# Flux-profile penalty of a narrow strip

## Premises and conventions

- Steady conduction, Fourier's law, constant isotropic conductivity $k$.
- Channel: $|x|<b$, $z>0$, length $L$ along $y$. Nothing varies along $y$. Sides $x=\pm b$ are adiabatic.
- Heat $Q$ enters through the strip $|x|<a$ at $z=0$. The rest of the top face is adiabatic. Write $P=Q/L$.
- Full widths are $2a$ (strip) and $2b$ (channel). Set $\varepsilon=a/b$ and $\delta=\pi\varepsilon$, with $0<\varepsilon<1$.
- The inward flux $q(x)$ is even, with $\int_{-a}^{a}q\,dx=P$.

Split the temperature into a one-dimensional part and a spreading part:
$$T=T_0-\frac{Pz}{2bk}+\theta(x,z),$$
where $\theta$ has zero mean over $x$ at each depth and decays as $z\to\infty$. The spreading resistance is
$$R=\frac{\bar\theta}{Q},\qquad \bar\theta=\frac1{2a}\int_{-a}^{a}\theta(x,0)\,dx .$$
The one-dimensional part depends on $P$ but not on the profile of $q$. A difference of $R$ between two profiles is therefore also the difference of the total resistances to the same deep plane.

Two profiles are compared at equal $Q$:

- **uniform flux**, $q=P/(2a)$, resistance $R_u$;
- **isothermal strip**, $\theta(x,0)$ constant for $|x|<a$, resistance $R_i$.

**Claim.** As $\varepsilon\to0$,
$$L(R_u-R_i)\to\frac{1}{\pi k}\left(\frac32-2\ln2\right).$$

## Step 1: surface temperature for a given flux

Laplace's equation, the adiabatic sides, evenness and decay give
$$\theta=\sum_{n\ge1}A_n\cos\frac{n\pi x}{b}\,e^{-n\pi z/b}.$$
At $z=0$ the flux condition is
$$\frac{P}{2b}+k\sum_{n\ge1}\frac{n\pi}{b}A_n\cos\frac{n\pi x}{b}=q(x).$$
Projecting on $\cos(n\pi x/b)$ over $|x|<b$ gives
$$A_n=\frac{P c_n}{n\pi k},\qquad c_n=\frac1P\int_{-a}^{a}q(x)\cos\frac{n\pi x}{b}\,dx .$$
Hence
$$\theta(x,0)=\frac{P}{\pi k}\sum_{n\ge1}\frac{c_n}{n}\cos\frac{n\pi x}{b}.\tag{1}$$

## Step 2: isothermal strip

Start from the Fourier series
$$\sum_{n\ge1}\frac{\cos n\alpha}{n}=-\ln\left|2\sin\frac\alpha2\right|.\tag{2}$$
Put $u=\pi x/b$, $v=\pi x'/b$. Averaging (2) over $\alpha=u+v$ and $\alpha=u-v$ gives
$$\sum_{n\ge1}\frac{\cos nu\cos nv}{n}=-\frac12\ln|2(\cos u-\cos v)|.$$
With $s=\sin(u/2)$ and $t=\sin(v/2)$, $\cos u-\cos v=2(t^2-s^2)$. The right side becomes
$$-\ln2-\tfrac12\ln|s-t|-\tfrac12\ln|s+t|.$$
Insert this in (1). Since $q$ is even, the last two terms contribute equally:
$$\theta(x,0)=-\frac1{\pi k}\int_{-a}^{a}q(x')\left[\ln2+\ln|s-t|\right]dx'.\tag{3}$$
The exchange of sum and integral is allowed for $q$ in $L^{3/2}$: the Fourier sums of the logarithmic kernel converge in $L^3$, and Hölder's inequality applies.

Let $S=\sin(\delta/2)$, so that $|t|<S$ on the strip. Try
$$q(x')\,dx'=\frac{P\,dt}{\pi\sqrt{S^2-t^2}} .$$
This flux is even, lies in $L^{3/2}$ and integrates to $P$. Substitute $t=S\cos\varphi$, $s=S\cos\psi$ with $0<\varphi,\psi<\pi$. The weight becomes $P\,d\varphi/\pi$, and (3) reads
$$\theta(x,0)=-\frac{P}{\pi k}\left[\ln S+\frac1\pi\int_0^\pi\ln|2(\cos\psi-\cos\varphi)|\,d\varphi\right].$$
The integrand is even in $\varphi$, so its mean over $(0,\pi)$ equals its mean over a full period. It is also
$$\ln\left|2\sin\frac{\varphi+\psi}{2}\right|+\ln\left|2\sin\frac{\varphi-\psi}{2}\right|,$$
and by (2) each term has zero mean over a period. The integral vanishes for every $\psi$, so the strip is isothermal and
$$LR_i=\frac1{\pi k}\ln\frac1{\sin(\delta/2)}.\tag{4}$$

**Uniqueness.** Let $\eta$ be the difference of two finite-energy isothermal solutions with equal $P$. It is constant on the strip and carries no net heat through it. Green's identity, with decay at depth, gives $\int|\nabla\eta|^2\,dx\,dz=0$. Thus $\eta$ is constant, and its zero mean makes it vanish. The flux tried above has finite energy, because its temperature on the strip is bounded.

## Step 3: uniform flux

For $q=P/(2a)$,
$$c_n=\frac1{2a}\int_{-a}^{a}\cos\frac{n\pi x}{b}\,dx=\frac{\sin n\delta}{n\delta}.$$
The strip average of the cosine in (1) is the same factor. Hence
$$LR_u=\frac{1}{\pi k\,\delta^2}\sum_{n\ge1}\frac{\sin^2n\delta}{n^3}.\tag{5}$$

To sum this, note that
$$\int_0^\delta(\delta-\tau)\frac{2\cos2n\tau}{n}\,d\tau=\frac{1-\cos2n\delta}{2n^3}=\frac{\sin^2n\delta}{n^3}.$$
By (2) with $\alpha=2\tau$, $\sum_n 2\cos(2n\tau)/n=-2\ln(2\sin\tau)$ for $0<\tau<\pi$. This function and the weight $\delta-\tau$ are square-integrable, so the sum may be taken under the integral. With $\tau=p\delta$,
$$LR_u=-\frac{2}{\pi k}\int_0^1(1-p)\ln(2\sin p\delta)\,dp.\tag{6}$$

## Step 4: difference and limit

Define $D(\delta)=\pi kL(R_u-R_i)$. Since $\int_0^1 2(1-p)\,dp=1$, (4) can be put under the integral of (6):
$$D(\delta)=\int_0^1 2(1-p)\ln\frac{\sin(\delta/2)}{2\sin p\delta}\,dp.\tag{7}$$
This holds for every $0<\varepsilon<1$.

For $\delta\to0$ at fixed $p$, the argument of the logarithm tends to $1/(4p)$. For $0<\delta\le\pi/2$, the bounds $2x/\pi\le\sin x\le x$ on $0\le x\le\pi/2$ confine that argument between $1/(2\pi p)$ and $\pi/(8p)$. The logarithm is then bounded in magnitude by $|\ln p|+\ln2\pi$, which is integrable. Dominated convergence gives
$$D(0^+)=-\ln4-2\int_0^1(1-p)\ln p\,dp.$$
With $\int_0^1\ln p\,dp=-1$ and $\int_0^1p\ln p\,dp=-\frac14$, the last integral is $-\frac34$. Therefore
$$\boxed{\,L(R_u-R_i)\to\frac1{\pi k}\left(\frac32-2\ln2\right)\,}\qquad(a/b\to0).$$
Numerically the right side is 0.0362$/k$.

**Why the widths drop out.** For small $\delta$, (6) and (4) give
$$\pi kLR_u\to\frac32-\ln2-\ln\delta,\qquad \pi kLR_i\to\ln2-\ln\delta,$$
in the sense that the difference of the two sides vanishes. Each resistance contains $\ln(b/a)$ with the same coefficient, so it cancels.

**First width correction.** Insert $\ln\sin x=\ln x-x^2/6+O(x^4)$ in (7):
$$D=\frac32-2\ln2+\delta^2\left[\frac16\int_0^12(1-p)p^2\,dp-\frac1{24}\right]+O(\delta^4).$$
The integral equals $\frac16$, so
$$D=\frac32-2\ln2-\frac{\pi^2}{72}\left(\frac ab\right)^2+O\!\left(\frac{a^4}{b^4}\right).$$
Independence of the widths is thus the leading-order statement for $a\ll b$.

Step 4 is illustrated by plotting $D$ from (7) against $a/b$, the only parameter on which it depends, together with the narrow-strip limit and the form with the first width correction. The full result falls from the limit towards zero as the strip fills the channel. The corrected form follows it closely up to about half the channel width and drops below it for wider strips.

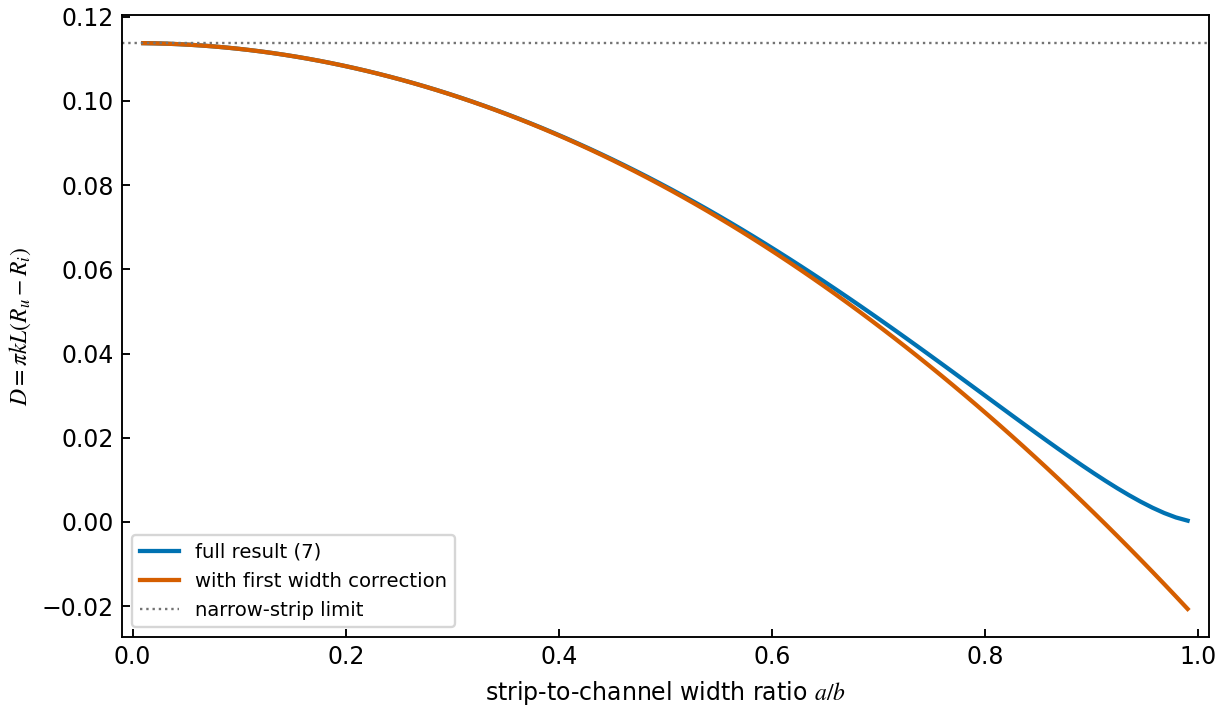

## Numerical illustration: tungsten test line on bulk silicon

Model: a tungsten line of width $2a=$ 4 µm and length $L=$ 2 mm delivers $Q=$ 0.2 W to the silicon below it. Adiabatic symmetry planes bound a silicon channel of width $2b=$ 200 µm, taken as infinitely deep. Temperatures are those of the silicon surface under the line. With the flux profile prescribed there, no property of tungsten enters.

For silicon, $k=$ 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

Here $a/b=$ 0.020. Equations (4) and (6) give:

| Profile | $R$ (K/W) | $\bar\theta=QR$ (K) |
|---|---|---|
| isothermal | 4.237 | 0.8473 |
| uniform flux | 4.376 | 0.8752 |

The narrow-strip formula gives
$$L(R_u-R_i)=\frac{3/2-2\ln2}{\pi k}$$
equal to 2.78 × 10⁻⁴ K m/W. Dividing by $L$ gives a penalty of 0.139 K/W, and multiplying by $Q$ gives an excess mean temperature of 0.0278 K. The finite-width difference $R_u-R_i$ from (7) is lower than this penalty by 0.048 %. Relative to the isothermal spreading resistance, the penalty is 3.3 %.